# Is the constant in the Schwinger-boson bond identity $S^2$ or $S(S+1)$?

## Question

I model two Gd³⁺ ions in an oxide host as spins $S=7/2$ with $H=J\,\mathbf S_1\cdot\mathbf S_2$, $\hbar=1$ and an assumed antiferromagnetic coupling $J$ = 0.1 meV. Each site carries two canonical bosons, with

$$S^+=a^\dagger b,\quad S^-=b^\dagger a,\quad S^z=\tfrac12(n_a-n_b),\quad n=n_a+n_b=2S.$$

I want to express $H$ through $A=\tfrac12(a_1b_2-b_1a_2)$. Since $\mathbf S^2=S(S+1)$, shouldn't the constant be $S(S+1)$? How much does it matter?

## Answer

The constant is the number $S$ squared.

### A wrong attempt

**This attempt ends in a false identity.** Operators on different sites commute, so

$$A^\dagger A=\tfrac14\left(n_{a1}n_{b2}+n_{b1}n_{a2}-S_1^+S_2^--S_1^-S_2^+\right).\tag{1}$$

With $n_a=n/2+S^z$ and $n_b=n/2-S^z$, the first two terms in the bracket become $\tfrac12n_1n_2-2S_1^zS_2^z$. Since $\mathbf S_1\cdot\mathbf S_2=S_1^zS_2^z+\tfrac12(S_1^+S_2^-+S_1^-S_2^+)$,

$$\mathbf S_1\cdot\mathbf S_2=\tfrac14n_1n_2-2A^\dagger A.\tag{2}$$

Reading the first term as "the spin squared" gives

$$\tfrac14n_1n_2=S(S+1)\quad\text{(wrong)},\tag{3}$$

$$\mathbf S_1\cdot\mathbf S_2=S(S+1)-2A^\dagger A\quad\text{(wrong)}.\tag{4}$$

### The symptom

Take both spins fully up. This state contains no $b$ bosons, so $A$ annihilates it, and (4) gives $\mathbf S_1\cdot\mathbf S_2$ = 15.75. Direct evaluation gives $S^2$ = 12.25, because both spin-flip terms annihilate the state.

Worse, (4) makes $(\mathbf S_1+\mathbf S_2)^2$ equal to $2S(2S+2)$ = 63, above the maximum $2S(2S+1)$ = 56 allowed by angular-momentum addition.

A symmetry check misses the slip. A common spin rotation multiplies $A$ by the determinant of an SU(2) matrix, which is 1. The local U(1) transformation $(a_i,b_i)\to e^{i\theta_i}(a_i,b_i)$ multiplies it by $e^{i(\theta_1+\theta_2)}$. Thus $A^\dagger A$ is invariant under both, whatever constant accompanies it.

### The faulty line

It is (3). On a single site, $[a,a^\dagger]=[b,b^\dagger]=1$ gives $S^+S^-=n_a(n_b+1)$ and $S^-S^+=n_b(n_a+1)$, hence

$$\mathbf S^2=\tfrac14(n_a-n_b)^2+n_an_b+\tfrac12(n_a+n_b)=\frac n2\left(\frac n2+1\right)=S(S+1).$$

The extra $S$ comes from these on-site commutators. The product $n_1n_2$ involves two different sites and acquires no such term.

### The mended derivation

Equations (1) and (2) stand. Imposing $n_1=n_2=2S$ gives $\tfrac14n_1n_2=S^2$, so for two distinct sites obeying the constraint

$$\boxed{\mathbf S_1\cdot\mathbf S_2=S^2-2A^\dagger A.}\tag{5}$$

For total spin $L=0,1,\dots,2S$, angular-momentum addition gives $\mathbf S_1\cdot\mathbf S_2=\tfrac12L(L+1)-S(S+1)$. By (5), the eigenvalues of $A^\dagger A$ are

$$\tfrac14(2S-L)(2S+L+1).$$

They are non-negative and vanish at $L=2S$, as the fully polarized state requires.

### The size of the error

For your model pair:

| $L$ | $A^\dagger A$ | Energy from (5), meV | Wrong energy from (4), meV |
|---|---|---|---|
| 0 | 14.0 | -1.575 | -1.225 |
| 1 | 13.5 | -1.475 | -1.125 |
| 7 | 0 | 1.225 | 1.575 |

Every level is too high by $JS$ = 0.35 meV. The magnitude of the singlet energy, $JS(S+1)$, is underestimated by the fraction $1/(S+1)$, or 22.2%. The top level is overestimated by $1/S$, or 28.6%.

The plot below shows these two relative errors against $S$, treated as a continuous variable; $J$ cancels from both. They are largest at $S=1/2$ and approach each other as they fall off like $1/S$ at large spin. Even at the marked $S=7/2$ of Gd³⁺, each still exceeds one fifth.

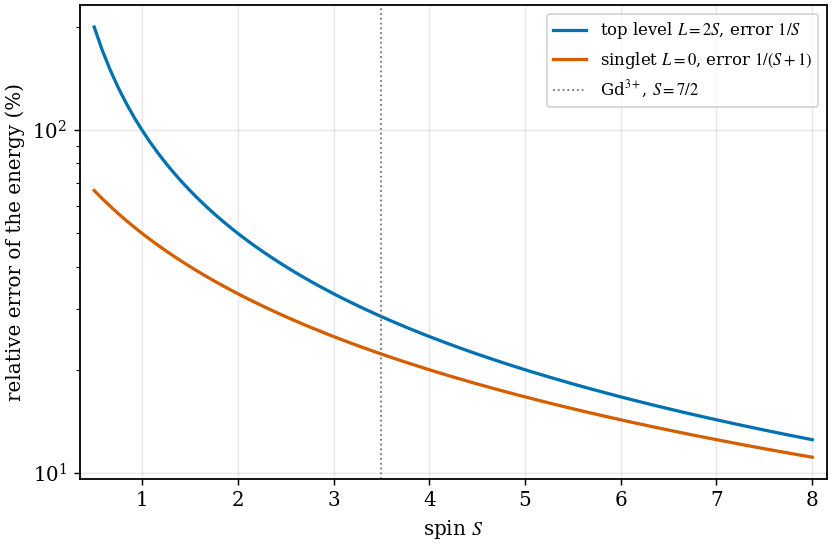

Because the shift is uniform, level spacings and Boltzmann probabilities at fixed $J$ are unchanged, while the pair's internal energy and free energy are both too high by $JS$.